# The 3×1 hydride phase on Ge(100): the assumption of fixed coverage

**Data and conventions.** A model Ge(100) surface exchanges hydrogen with a reservoir of chemical potential $\mu$ (short for $\mu_H$) at temperature $T$. The coverage $\theta$ is the number of H atoms per surface Ge atom. The candidates are three ordered phases:

| Phase | Repeating unit | $\theta$ | H on dimers, per surface atom | H on dihydrides, per surface atom |
|---|---|---|---|---|
| 2×1 | one monohydride dimer | 1 | 1 | 0 |
| 3×1 | one monohydride dimer and one dihydride | 4/3 | 2/3 | 2/3 |
| 1×1 | one dihydride | 2 | 0 | 2 |

The surface free energy $g(\theta)$ per surface atom belongs to the complete phase and excludes the term $-\mu\theta$. Hydrogen energies in $g$, in $\mu$ and in all removal energies are counted from half the energy of an H₂ molecule. The zero of $g$ is set by $g(1)=0$. The arrangement of Ge atoms in each phase is held fixed, and phase boundaries carry no free energy.

## Part (a): Where does fixed coverage enter? [4 marks]

**Solution.** The stable phase has the lowest grand potential per surface atom. If every hydrogen site is filled, this is

$$\omega_\theta(\mu)=g(\theta)-\mu\theta .$$

This is the step that uses the assumption: each phase is a straight line in $\mu$ with the fixed slope $-\theta$. Equating neighbouring lines gives

$$\mu_1=3\,[g(4/3)-g(1)],\qquad \mu_2=\tfrac32\,[g(2)-g(4/3)] .$$

The 3×1 phase has a stability interval if $\mu_1<\mu_2$. The width of that interval is

$$\mu_2-\mu_1=\tfrac92\left[\tfrac23g(1)+\tfrac13g(2)-g(4/3)\right],$$

so the condition is

$$g(4/3)<\tfrac23g(1)+\tfrac13g(2).$$

At finite temperature some sites are empty. The slope of $\omega$ is then minus the mean coverage, which depends on $\mu$, and the lines become curves.

## Part (b): Describe weaker dihydride bonding by a model [4 marks]

**Solution.** Let $\varepsilon$ be the free energy of one dihydride atom in the 3×1 phase, relative to one atom of a monohydride dimer. In the 1×1 phase, hydrogen atoms of adjacent dihydrides also face each other. Each such contact adds a repulsion $w$. There is one contact per surface atom, and each H atom belongs to one contact. Hence

$$g(1)=0,\qquad g(4/3)=\frac{\varepsilon}{3},\qquad g(2)=\varepsilon+w .$$

Insertion into part (a) gives

$$\mu_1=\varepsilon,\qquad \mu_2=\varepsilon+\tfrac32w,\qquad \tfrac23g(1)+\tfrac13g(2)-g(4/3)=\frac w3 .$$

The hull condition is therefore $w>0$. Weaker dihydride bonding means a larger $\varepsilon$. It moves both limits up by the same amount and leaves the width $3w/2$ unchanged.

Now allow missing hydrogen atoms, with these free energies of removal:

- from a monohydride dimer: $b$;
- from a dihydride in the 3×1 phase: $u-\varepsilon$, where $u$ is the free energy of the Ge atom left with one H and no dimer bond, on the same scale as $\varepsilon$;
- from a dihydride in the 1×1 phase: $u-\varepsilon-w$, because the removal also ends one repulsive contact.

At fixed $u$, a larger $\varepsilon$ makes it easier to remove hydrogen from a dihydride.

## Part (c): Derive the first correction to the two limits [8 marks]

**Solution.** Removing one H atom changes the grand potential by its removal free energy plus $\mu$. The statistical weights of an empty site, relative to a filled one, are

$$v_m=e^{-(b+\mu)/k_BT},\qquad v_d=e^{-(u-\varepsilon+\mu)/k_BT},\qquad v_c=e^{w/k_BT}\,v_d ,$$

for the dimer, the dihydride in 3×1 and the crowded dihydride in 1×1.

Sites on dimers and on the separated dihydrides are taken as independent. Each contributes $-k_BT\ln(1+v)$ to the grand potential. In the 1×1 phase the independent unit is a contact with its two H sites. Its states are: both filled (weight 1), one empty (two states of weight $v_c$), and both empty. The last state costs two removals but ends the contact once, so its weight is $e^{w/k_BT}v_d^2$. The contribution per contact is

$$-k_BT\ln\!\left(1+2e^{w/k_BT}v_d+e^{w/k_BT}v_d^2\right).$$

For dilute vacancies, keep the terms linear in the weights. With the site counts of the table, the corrections $\delta_\theta$ to the grand potentials are

$$\delta_1=-k_BT\,v_m,\qquad \delta_{4/3}=-\tfrac23k_BT\,(v_m+v_d),\qquad \delta_2=-2k_BT\,v_c .$$

Equality of the corrected grand potentials of 2×1 and 3×1 reads

$$\mu=\mu_1+3\,[\delta_{4/3}(\mu)-\delta_1(\mu)] .$$

The bracket is already of first order. Replacing $\mu$ by $\mu_1$ inside it changes the result in second order. The upper limit follows in the same way from $\mu=\mu_2+\tfrac32[\delta_2(\mu)-\delta_{4/3}(\mu)]$. Thus

$$\Delta\mu_1=-k_BT\,[\,2v_d-v_m\,]_{\mu_1},\qquad
\Delta\mu_2=-k_BT\,[\,3v_c-v_d-v_m\,]_{\mu_2}.$$

With $\mu_1=\varepsilon$ and $\mu_2=\varepsilon+3w/2$ these become

$$\Delta\mu_1=-k_BT\left[2e^{-u/k_BT}-e^{-(b+\varepsilon)/k_BT}\right],$$

$$\Delta\mu_2=-k_BT\left[3e^{-(u+w/2)/k_BT}-e^{-(u+3w/2)/k_BT}-e^{-(b+\varepsilon+3w/2)/k_BT}\right].$$

The dihydride terms no longer contain $\varepsilon$. At fixed $u$, weaker bonding lowers the removal free energy by the same amount by which it raises the chemical potential at the limit, and the two changes cancel.

## Part (d): Derive the corrected hull condition [6 marks]

**Solution.** Consider the range of $\mu$ in which vacancies are dilute and the mean coverages keep the order 2×1 < 3×1 < 1×1. Let $\mu_*$ be the point in this range at which the 2×1 and 1×1 phases have equal grand potentials.

Because the slopes are minus the mean coverages, $\omega_1-\omega_{4/3}$ rises with $\mu$, and $\omega_2-\omega_{4/3}$ falls. If 3×1 is not below the other two at $\mu_*$, it therefore cannot be below both at any other $\mu$ in the range. The condition for a stable 3×1 phase is

$$\omega_{4/3}(\mu_*)<\tfrac23\omega_1(\mu_*)+\tfrac13\omega_2(\mu_*) .$$

The terms $-\mu_*\theta$ cancel, since $\tfrac23\cdot1+\tfrac13\cdot2=\tfrac43$. The vacancies on dimers cancel too, because the 3×1 phase has two thirds of the dimer sites of the 2×1 phase. What remains is

$$g(4/3)<\tfrac23g(1)+\tfrac13g(2)-\tfrac23k_BT\,[v_c-v_d]_{\mu_*}.$$

If the removal free energy were the same in both dihydride environments, then $v_c=v_d$ and the first-order correction to the hull condition would vanish. It arises from the relief of repulsion in the 1×1 phase.

To lowest order $\mu_*=g(2)-g(1)=\varepsilon+w$. At this point $v_c=e^{-u/k_BT}$ and $v_d=e^{-(u+w)/k_BT}$. The uncorrected margin $w/3$ is reduced by

$$D=\tfrac23k_BT\,e^{-u/k_BT}\left(1-e^{-w/k_BT}\right).$$

Relative to the margin, the reduction is

$$\rho=\frac{D}{w/3}=2e^{-u/k_BT}\,\frac{1-e^{-x}}{x},\qquad x=\frac{w}{k_BT}.$$

For $x>0$ one has $1-e^{-x}<x$, hence $\rho<2e^{-u/k_BT}=2v_c(\mu_*)$. A reversal of the hull condition would need $\rho\geq1$, and so $v_c(\mu_*)>1/2$. That contradicts the premise of dilute vacancies.

## Part (e): Evaluate the correction for the model Ge(100) surface [6 marks]

**Solution.** Take $T=$ 500 K. The following parameters are assumed:

- dihydride free energy $\varepsilon=$ 0.10 eV;
- contact repulsion $w=$ 0.04 eV;
- free energy of the Ge atom left after removal $u=$ 0.4 eV;
- removal free energy from a dimer $b=$ 0.7 eV.

Removal from a dihydride in the 3×1 phase then costs 0.300 eV, less than removal from a dimer. This represents the weaker dihydride bonding. The results belong to the model with these parameters.

| Quantity | Fixed coverage | First correction |
|---|---|---|
| Lower limit of 3×1 | 100 meV | −0.00801 meV |
| Upper limit of 3×1 | 160 meV | −0.00656 meV |
| Width of the interval | 60 meV | 0.00145 meV |
| Hull margin | 13.3 meV | −0.00161 meV |

Both limits move down. The reduction of the hull margin is 0.0121 percent of the margin, so the 3×1 phase remains stable in the model.

The interval widens slightly although the hull margin shrinks. There is no contradiction: the margin is evaluated at $\mu_*$, while the two limits are evaluated at different chemical potentials and hence at different vacancy weights. The relation "width equals $9/2$ times margin" from part (a) required straight lines.

**How easily must hydrogen leave before the correction matters?** Solving the expression for $\rho$ for $u$ gives

$$u=k_BT\ln\!\left[\frac{2(1-e^{-x})}{x\,\rho}\right].$$

For a reduction of the margin by 1 percent, $u$ must fall to 0.210 eV, with $T$ and $w$ unchanged. At given $T$ and $w$, the relative reduction $\rho$ is thus set by the free energy $u$ of the atom left behind. A larger $\varepsilon$ at fixed $u$ shifts the stability interval but leaves $\rho$ unchanged.

The plot below shows the first-order reduction $\rho$ against $u$, with $T=$ 500 K and $w=$ 0.04 eV held fixed. On the logarithmic scale $\rho$ falls along a straight line as $u$ rises, from 1 percent at $u=$ 0.210 eV to 0.0121 percent at the model value $u=$ 0.4 eV.

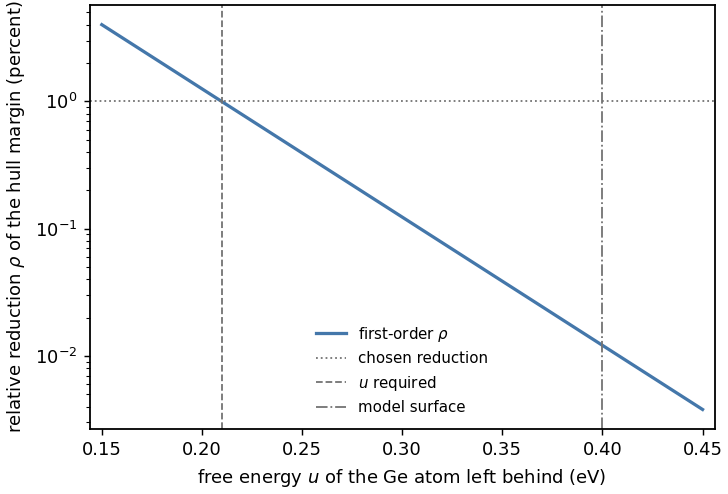

**Final answer.** Dropping fixed coverage replaces the hull condition, to first order in the vacancy weights, by

$$g(4/3)<\tfrac23g(1)+\tfrac13g(2)-\tfrac23k_BT\,e^{-u/k_BT}\left(1-e^{-w/k_BT}\right).$$

For the model surface the added term is 0.00161 meV, against a margin of 13.3 meV.